# Germanium tracer at a silicon–germanium boundary: segregation added wrongly

**My first attempt below is wrong:** it applies the segregation factor to transport along the boundary but not to storage in it.

## Premises

A boundary slab $|x|<\delta/2$ runs along the depth $y>0$ of an ingot of uniform composition. The tracer diffusivities are constant, $D$ in the grains and $D_b$ in the slab, with $R=D_b/D>1$. I take the slab concentration $c_b$ as uniform across the slab and equal to $s$ times the grain concentration $c$ at the walls, with constant $s$. The ingot starts tracer-free, and its surface holds $c=c_0$.

With $z=|x|-\delta/2$, $X=z/\sqrt{Dt}$ and $Y=y/\sqrt{Dt}$, Whipple's solution for $s=1$ is

$$\frac{c}{c_0}=\operatorname{erfc}\frac Y2+\frac{Y}{2\sqrt\pi}\int_1^R\frac{e^{-Y^2/4u}}{u^{3/2}}\operatorname{erfc}\left[\frac12\sqrt{\frac{R-1}{R-u}}\left(X+\frac{u-1}{B}\right)\right]du,\tag{1}$$

where $B=(R-1)\delta/(2\sqrt{Dt})$.

## The wrong attempt

Segregation multiplies the flow along the slab by $s$, so I write the balance at $z=0$ as

$$\delta\,\partial_tc=s\delta D_b\,\partial_y^2c+2D\,\partial_zc.\qquad\text{(wrong)}\tag{2}$$

Eliminating $\partial_y^2c$ with the grain equation $\partial_tc=D(\partial_z^2c+\partial_y^2c)$ gives

$$s\delta D_b\,\partial_z^2c-2D\,\partial_zc=(sR-1)\delta\,\partial_tc.$$

For $s=1$ the right-hand coefficient is the numerator of $B$. I therefore keep $R$ in (1) and insert $s$ into $B$ alone:

$$B_{\rm w}=\frac{(sR-1)\delta}{2\sqrt{Dt}}.\qquad\text{(wrong)}$$

## The symptom

Tracer is not conserved. Equation (1) with $B_{\rm w}$ is the $s=1$ solution for a width $\delta'=(sR-1)\delta/(R-1)$, so at the wall it obeys

$$\delta'\,(D_b\,\partial_y^2c-\partial_tc)=-2D\,\partial_zc.$$

The right side is what the two grains receive per unit area and time. My slab, with $c_b=sc$, releases $s\delta\,(D_b\,\partial_y^2c-\partial_tc)$. The ratio of received to released tracer is

$$\frac{\delta'}{s\delta}=1+\varepsilon,\qquad\varepsilon=\frac{s-1}{s(R-1)},$$

which differs from one unless $s=1$.

## The faulty line

The fault is the left side of (2). The slab stores $\delta c_b=s\delta c$ per unit area, so

$$s\delta\,\partial_tc=s\delta D_b\,\partial_y^2c+2D\,\partial_zc.\tag{3}$$

The $-1$ in $sR-1$ is the storage term and must become $-s$. Keeping $R$ was also inconsistent with (2), whose diffusivity ratio is $sR$; in (3) that ratio is $R$.

## The mended derivation

I take the Laplace transform in $t$ (variable $p$) and the sine transform $\int_0^\infty dy\,\sin ky$. With $q^2=k^2+p/D$, the bounded solution of the grain equation and (3) is

$$\frac{\hat c}{c_0}=\frac{k}{pq^2}+\frac{(R-1)k\,e^{-qz}}{q^2P},\qquad P=p+D_bk^2+\frac{2Dq}{s\delta}.$$

The first term inverts to $\operatorname{erfc}(Y/2)$. In the second I write $1/P=\int_0^\infty e^{-P\tau}d\tau$ and use three facts:

- $e^{-q\ell}/(Dq^2)$ is the Laplace transform of $e^{-Dk^2t}\operatorname{erfc}[\ell/(2\sqrt{Dt})]$.
- The factor $e^{-p\tau}$ delays $t$ by $\tau$.
- $ke^{-ak^2}$ is the sine transform of $y\,e^{-y^2/4a}/(2\sqrt\pi\,a^{3/2})$.

With $a=Dt+(D_b-D)\tau$, the second term becomes

$$(D_b-D)\int_0^t\frac{y\,e^{-y^2/4a}}{2\sqrt\pi\,a^{3/2}}\operatorname{erfc}\left[\frac{z+2D\tau/(s\delta)}{2\sqrt{D(t-\tau)}}\right]d\tau.$$

Substituting $u=a/(Dt)$ returns (1), with $R$ unchanged and

$$\boxed{B=\frac{s(R-1)\delta}{2\sqrt{Dt}}}$$

## Size of the error

Since $B_{\rm w}/B=1+\varepsilon$ and the integrand of (1) increases with $B$, the slip overestimates $c$ below the surface when $s>1$.

For a model boundary I assume $\delta$ = 0.5 nm, $s$ = 3, $D$ = 0.01 nm²/s and the three ratios $R$ below. I evaluate (1) at the wall, at a depth of 60 nm after 10000 s; the results are the model's.

| $R$ | Correct $B$ | $\varepsilon$ (%) | Correct $c/c_0$ | Overestimate of $c$ (%) |
|---|---|---|---|---|
| 10 | 0.675 | 7.41 | 0.00232 | 16.5 |
| 100 | 7.42 | 0.673 | 0.142 | 0.635 |
| 10000 | 750 | 0.00667 | 0.833 | 6.0 × 10⁻⁴ |

The overestimate exceeds a tenth at the smallest $R$ and falls down the table, as the omitted storage $s-1$ shrinks relative to $s(R-1)$.

The overestimate of $c$ crosses the relative error $\varepsilon$ in $B$ near $R$ = 100: at smaller $R$ it exceeds $\varepsilon$, and at larger $R$ it falls faster than $\varepsilon$. I plot both against $R$ for the model boundary with $s$ = 3, taking $c$ at the wall at a depth of 60 nm after 10000 s.

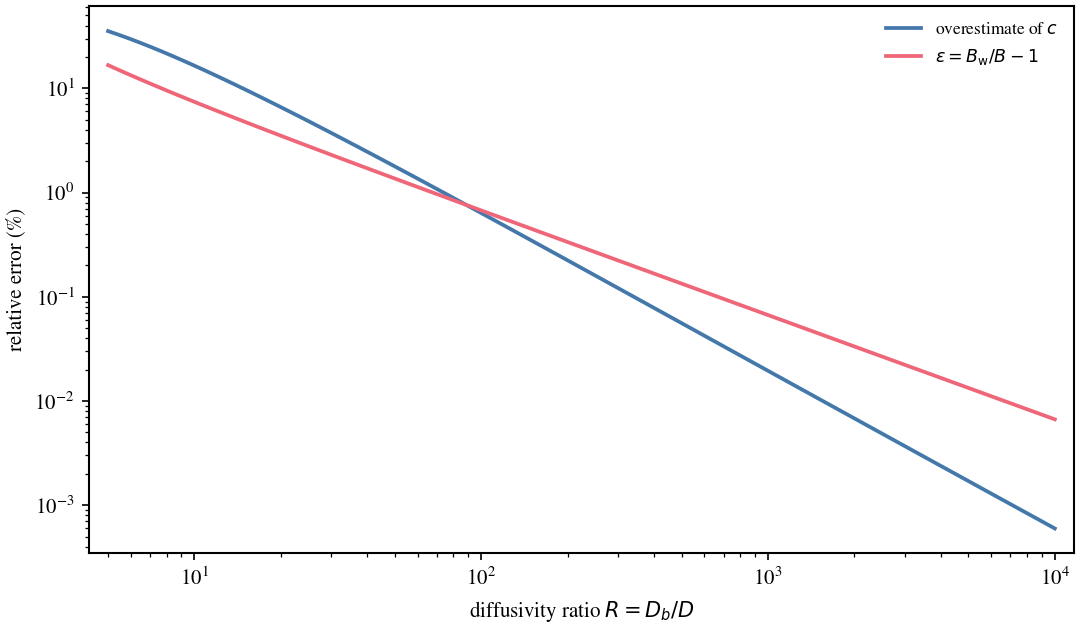

